Dear colleague,

The number of wafers needed to detect a shift of photoresist linewidth after a developer change is fixed by two error probabilities, which you choose, and by the ratio of the shift to the scatter, which has to be inferred. I derive that number first, then infer the shift and the scatter from a pilot run, and then carry the errors of the pilot readings through to the wafer count.

### The readings and the model

Take a pilot of $m=$ 10 wafers processed with the old developer (group A) and as many with the new one (group B), with one linewidth per wafer. The readings are made for this exercise and are rounded to a step of $h=$ 0.1 nm. The wafer numbers are labels and do not pair the groups.

| Wafer | A, before (nm) | B, after (nm) |
|---|---|---|
| 1 | 45.3 | 45.7 |
| 2 | 44.6 | 46.4 |
| 3 | 45.9 | 45.1 |
| 4 | 44.9 | 45.6 |
| 5 | 45.1 | 44.8 |
| 6 | 44.2 | 46.0 |
| 7 | 45.5 | 45.8 |
| 8 | 44.8 | 45.2 |
| 9 | 45.6 | 46.5 |
| 10 | 44.4 | 45.3 |

My premises are that the linewidths are independent and normally distributed, with mean $\mu_A$ in group A and mean $\mu_B=\mu_A+\delta$ in group B, and that both groups have the same standard deviation $\sigma$. This $\sigma$ comprises the scatter of the process and that of the measurement. The unknowns are $\mu_A$, $\delta$ and $\sigma$, and I take them to keep their values for all later wafers. The distributions below refer to unrounded readings; rounding enters afterwards as a perturbation.

I write $\varphi$ and $\Phi$ for the standard normal density and distribution function, and $z(p)$ for the quantile defined by $\Phi(z(p))=p$. The size $a$ of a test is the probability of declaring a shift when $\delta=0$. Its power $1-b$ is the probability of declaring one when a stated nonzero shift is present. With $0<a<1$ and $0<b<1/2$, the three numbers

$$z_1=z(1-a/2),\qquad z_2=z(1-b),\qquad K=z_1+z_2$$

are positive. We choose $a=$ 0.05 and $b=$ 0.1, which gives $z_1=$ 1.960, $z_2=$ 1.282 and $K=$ 3.242.

### From the parameters to the wafer count

Suppose for now that $\sigma$ is known and that you run $n$ wafers in each group. Each group mean has variance $\sigma^2/n$. The two means are independent, so their difference $D$, taken as B minus A, is normal with mean $\delta$ and variance $2\sigma^2/n$. Measured in units of its own standard deviation, $D$ has unit variance and the mean

$$\lambda_n=\frac{\delta}{\sigma\sqrt{2/n}}. \tag{1}$$

The two-sided test declares a shift when $|D|>z_1\sigma\sqrt{2/n}$. For $\delta=0$ each tail has probability $a/2$, so the size is $a$. For any $\delta$ the two tails add up to the power

$$P(\lambda_n)=\Phi(\lambda_n-z_1)+\Phi(-\lambda_n-z_1). \tag{2}$$

This function is even, so take $\delta>0$. The first term is then the near tail, in which $D$ has the sign of the shift, and the second is the far tail, in which it has the opposite sign. The derivative

$$P'(\lambda)=\varphi(\lambda-z_1)\left(1-e^{-2\lambda z_1}\right)$$

is positive for $\lambda>0$, so the power rises with $n$.

Drop the far tail and require the near tail to equal $1-b$. This gives $\lambda_n-z_1=z_2$, or $\lambda_n=K$. Solving (1) for $n$, we find that each group needs

$$n_*=\frac{2\sigma^2\,[z(1-a/2)+z(1-b)]^2}{\delta^2}=\frac{2K^2\sigma^2}{\delta^2} \tag{3}$$

wafers, rounded up to a whole number. The dropped term is positive and $P$ is increasing, so every $n\ge n_*$ has a power of at least $1-b$.

At $n=n_*$ the far tail has the probability $\Phi(-K-z_1)$, which is 9.9 × 10⁻⁸ for our $a$ and $b$. The near tail has the slope $\varphi(z_2)$ there. To first order, restoring the far tail therefore lowers the required $\lambda_n$ by $\Phi(-K-z_1)/\varphi(z_2)$. Since $n$ is proportional to $\lambda_n^2$, the required count falls by the fraction

$$\frac{2\,\Phi(-K-z_1)}{K\,\varphi(z_2)},$$

which is 3.5 × 10⁻⁷. I use (3) as the definition of $n_*$ from here on.

### From the readings to the parameters

For independent normal readings of equal variance, the likelihood is largest when the sum of squared deviations from the two means is smallest. Setting the derivatives of that sum to zero gives the group averages $\bar x_A$ and $\bar x_B$ as the estimates of $\mu_A$ and $\mu_B$. Let $r_i$ be the residual of reading $i$ from its own group average. The residuals sum to zero within each group, which leaves $\nu=2m-2$ degrees of freedom. I estimate the shift and the variance by

$$d=\bar x_B-\bar x_A,\qquad s^2=\frac1\nu\sum_{i=1}^{2m}r_i^2. \tag{4}$$

Your averages are 45.03 nm and 45.64 nm. The sums of squared residuals are 2.721 nm² in group A and 2.784 nm² in group B. With $\nu=$ 18, the estimates are $d=$ 0.61 nm and $s=$ 0.553 nm.

By Cochran's theorem for independent normal readings of equal variance, $\nu s^2/\sigma^2$ has the chi-squared distribution with $\nu$ degrees of freedom and is independent of both averages. That distribution has mean $\nu$ and variance $2\nu$. Hence $d$ and $s^2$ are independent, unbiased estimates of $\delta$ and $\sigma^2$, with

$$\operatorname{Var}d=\frac{2\sigma^2}{m},\qquad \operatorname{Var}s^2=\frac{2\sigma^4}{\nu}. \tag{5}$$

A small relative change of $s$ is half that of $s^2$, so to first order the standard deviation of $s$ is $\sigma/\sqrt{2\nu}$.

For intervals we need the distributions themselves. A change of variable in the chi-squared density gives the density of $U=s/\sigma$,

$$g(u)=\frac{2(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,u^{\nu-1}e^{-\nu u^2/2},\qquad u>0.$$

The variable $Z=(d-\delta)/(\sigma\sqrt{2/m})$ is standard normal and independent of $U$. The observed shift in units of its estimated standard error is

$$T=\frac{d}{s\sqrt{2/m}}=\frac{Z+\lambda_m}{U},$$

where $\lambda_m$ is (1) with $m$ in place of $n$. Your readings give $T=$ 2.47. At fixed $U=u$, the event $T\le t$ is the event $Z\le tu-\lambda_m$. Averaging over $u$ gives the distribution function of $T$ as $H(t;\lambda_m)$, with

$$H(t;\lambda)=\int_0^\infty\Phi(tu-\lambda)\,g(u)\,du. \tag{6}$$

This is the noncentral $t$ distribution. For $\lambda=0$ it is Student's distribution of $Z/U$, which is symmetric about zero and whose quantiles I call $t(p)$.

Let the confidence level be $1-\gamma$, with $\gamma=$ 0.1. Since $(d-\delta)/(s\sqrt{2/m})=Z/U$, the interval $d\pm t(1-\gamma/2)\,s\sqrt{2/m}$ covers $\delta$ with probability $1-\gamma$; here $t(1-\gamma/2)=$ 1.734. The same argument gives $\bar x_A\pm t(1-\gamma/2)\,s/\sqrt m$ for $\mu_A$. If $u(p)$ denotes the quantiles of $U$, the interval for $\sigma$ runs from $s/u(1-\gamma/2)$ to $s/u(\gamma/2)$. With $s$ substituted for $\sigma$ in the standard errors, the inferred parameters are these:

| Parameter | Estimate (nm) | Standard error (nm) | Interval (nm) |
|---|---|---|---|
| $\mu_A$ | 45.03 | 0.17 | 44.73 to 45.33 |
| $\delta$ | 0.61 | 0.25 | 0.18 to 1.04 |
| $\sigma$ | 0.55 | 0.09 | 0.44 to 0.77 |

Putting the estimates into (3) gives the inferred count

$$\hat n=\frac{2K^2s^2}{d^2}=\frac{mK^2}{T^2}. \tag{7}$$

Its value is 17.3, or 18 wafers per group after rounding up.

### How the errors reach the count

Take the logarithm of (7). To first order, changes $\Delta d$ and $\Delta(s^2)$ of the two estimates produce

$$\Delta\ln\hat n=\frac{\Delta(s^2)}{s^2}-\frac{2\,\Delta d}{d}. \tag{8}$$

**Sampling.** Expand about the true values, so that $\sigma^2$ and $\delta$ stand in the denominators of (8). The two terms are independent and their variances add. By (5), the linear term has the variance

$$\rho^2=\frac2\nu+\frac{8\sigma^2}{m\delta^2}=\frac2\nu+\frac4{\lambda_m^2}. \tag{9}$$

With $T$ as the estimate of $\lambda_m$, the scatter contributes 0.111 and the shift contributes 0.658. The shift is thus the larger source of error, and the first-order relative error of the count is $\rho=$ 0.88.

Equations (1) and (3) give $\lambda_m^2=K^2m/n_*$, so the second term of (9) equals $4n_*/(K^2m)$. To bring $\rho$ down to a target $\rho_0$, the pilot must therefore satisfy

$$m>\frac{4\,n_*}{K^2\rho_0^2}.$$

For $\rho_0=$ 0.2, this asks for a pilot more than 9.5 times as large as the comparison that it is meant to plan.

**Rounding.** I model the rounding errors as independent and uniform between $-h/2$ and $h/2$, so that each has variance $h^2/12$. A change of one reading $x_i$ moves $d$ at the rate $-1/m$ in group A and $+1/m$ in group B. It moves $s^2$ at the rate $2r_i/\nu$; the accompanying change of the group average drops out because the residuals sum to zero. Equation (8) becomes

$$\frac{\partial\ln\hat n}{\partial x_i}=\frac{2r_i}{\nu s^2}\pm\frac{2}{md},$$

with the upper sign for group A. Square this and sum over the $2m$ readings. The cross terms vanish within each group, and $\sum r_i^2=\nu s^2$, so the sum is $4/(\nu s^2)+8/(md^2)$. Multiplying by $h^2/12$ gives the first-order variance due to rounding,

$$\rho_h^2=\frac{h^2}{3s^2}\left(\frac1\nu+\frac1{T^2}\right). \tag{10}$$

For your readings $\rho_h=$ 0.049, which is less than a tenth of the sampling error $\rho$.

**Calibration.** An offset common to all readings changes neither $d$ nor $s$. A common scale factor multiplies both and cancels in (7). An offset $c$ that affects group B alone leaves the residuals unchanged and adds to $d$. The distribution of the readings then depends on $\delta$ and $c$ through their sum, so no number of wafers separates the two. Correcting for a known $c$ multiplies $\hat n$ by $d^2/(d-c)^2$. For an assumed offset of 0.1 nm between the two measuring sessions, this factor is 1.43. In what follows I keep the premise $c=0$.

### An interval for the count without linearisation

The density of $d$ is continuous and positive at zero, so the integral of $1/d^2$ against it diverges. The estimate $\hat n$ therefore has no finite mean, and $\rho$ is the standard deviation of the linear term in (8), not of $\hat n$ itself. Equation (6) supplies an interval that needs no expansion.

Because $T$ has a continuous distribution, $H(T;\lambda_m)$ is uniformly distributed between 0 and 1 when $\lambda_m$ is the true value. It lies between $\gamma/2$ and $1-\gamma/2$ with probability $1-\gamma$. The integrand of (6) decreases strictly with $\lambda$, so this event is the same as $\lambda_-\le\lambda_m\le\lambda_+$, where

$$H(T;\lambda_-)=1-\frac\gamma2,\qquad H(T;\lambda_+)=\frac\gamma2. \tag{11}$$

Solving with the observed $T$ gives $\lambda_-=$ 0.659 and $\lambda_+=$ 4.21. By (1), the ratio $\delta/\sigma$ then lies between 0.29 and 1.88, around the estimate $d/s=$ 1.10.

Whenever this interval contains $\lambda_m$, its image under $n_*=mK^2/\lambda_m^2$ contains $n_*$, so the image has a confidence level of at least $1-\gamma$. Both of our limits are positive, and the image is

$$\frac{mK^2}{\lambda_+^2}\le n_*\le\frac{mK^2}{\lambda_-^2}. \tag{12}$$

It runs from 5.9 to 242 wafers per group. The upper end lies farther from $\hat n$ than the lower end does, on a logarithmic scale as well as on a linear one.

Suppose that you ran the 18 wafers per group suggested by (7), with $\sigma$ known, and that the true $\lambda_m$ were $\lambda_-$. Then $\lambda_n=\lambda_-\sqrt{n/m}$, and (2) gives a power of 0.14. The pilot is thus compatible with parameters for which that run would miss the shift more often than it would find it.

The number $n$ of wafers per group is varied in the figure, which shows the power (2) at the size $a=$ 0.05, with $\sigma$ known and with $\lambda_m$ set to $\lambda_+$, $T$ and $\lambda_-$ in turn. The three curves reach the target $1-b=$ 0.90 at about 5.9, 17.3 and 242 wafers, which are the lower end of (12), the estimate $\hat n$ and the upper end of (12). At the suggested 18 wafers per group, the power compatible with the pilot ranges from 0.14 to almost one.

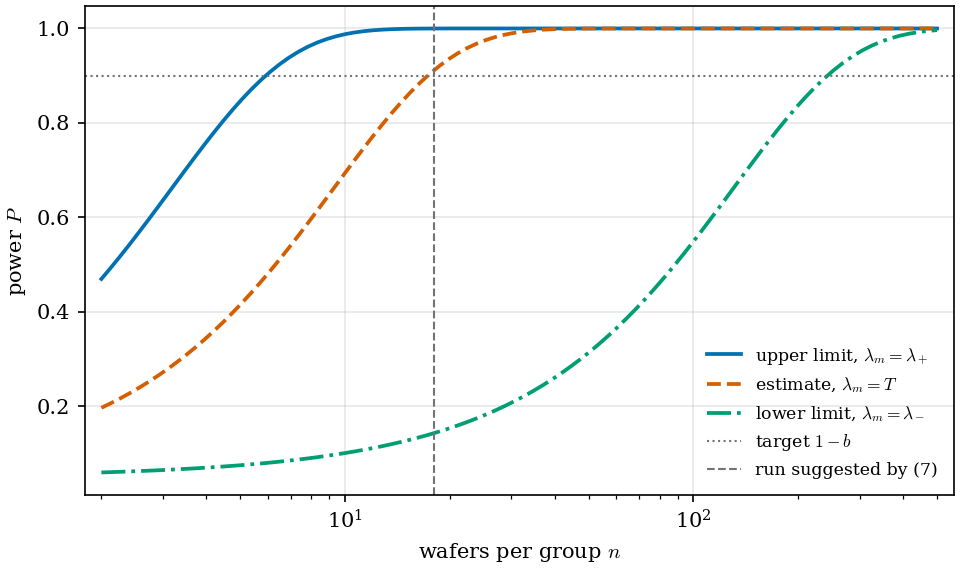

### A plan that allows for the error in the scatter

The term $4/\lambda_m^2$ in (9) arises from planning for the estimated shift. It disappears if you fix, independently of the pilot, the smallest shift $\delta_0$ that the run has to detect. Let that requirement be $\delta_0=$ 0.25 nm. The remaining error is that of $s$, and it enters both the count and the threshold of the test.

Choose two positive numbers $q_1$ and $q_2$. Run $n$ new wafers per group, whatever the pilot shows, and form $D$ from the new wafers alone. The rule for the count and the rule for declaring a shift are

$$n=\left\lceil\frac{2s^2(q_1+q_2)^2}{\delta_0^2}\right\rceil,\qquad |D|>q_1s\sqrt{2/n}, \tag{13}$$

where the brackets mean rounding up. All probabilities in this section refer to repetitions of the pilot and the new run together.

Given the pilot, $n$ is a fixed number and $Z'=(D-\delta)/(\sigma\sqrt{2/n})$ is standard normal. This conditional distribution is the same for every pilot, so $Z'$ is independent of $U$. Consequently

$$W=\frac{D-\delta}{s\sqrt{2/n}}=\frac{Z'}{U}$$

has Student's distribution $H(t;0)$ with the $\nu$ degrees of freedom of the pilot, although $n$ is random.

For $\delta=0$ the test declares a shift when $|W|>q_1$. For $\delta\ge\delta_0$ the count in (13) ensures that $\delta/(s\sqrt{2/n})\ge q_1+q_2$. The near tail is the event $W>q_1-\delta/(s\sqrt{2/n})$, and it therefore contains the event $W>-q_2$. The case $\delta\le-\delta_0$ is the mirror image. By the symmetry of Student's distribution, the size and the power for $|\delta|\ge\delta_0$ obey

$$\text{size}=2\,[1-H(q_1;0)],\qquad \text{power}\ge H(q_2;0). \tag{14}$$

Treating $s$ as if it were the known $\sigma$ amounts to choosing $q_1=z_1$ and $q_2=z_2$. Formula (3) then gives 102.8, or 103 wafers per group. By (14), however, the size is 0.066, which exceeds $a$, and the lower bound on the power is 0.892, which falls short of $1-b$.

The choice $q_1=t(1-a/2)$ and $q_2=t(1-b)$ restores the size $a$ and a power of at least $1-b$, for every value of $\sigma$. These quantiles are 2.101 and 1.330. Before rounding up, the count is (3) evaluated with $s$ and $\delta_0$ and multiplied by

$$\left[\frac{t(1-a/2)+t(1-b)}{z(1-a/2)+z(1-b)}\right]^2.$$

This factor, here 1.12, is the cost of having inferred $\sigma$ from the pilot, and it raises the count to 115.2. To detect a shift of 0.25 nm in either direction with size 0.05 and a power of at least 0.90 under the stated premises, you should therefore run 116 new wafers with each developer and declare a shift if the two mean linewidths differ by more than 0.153 nm.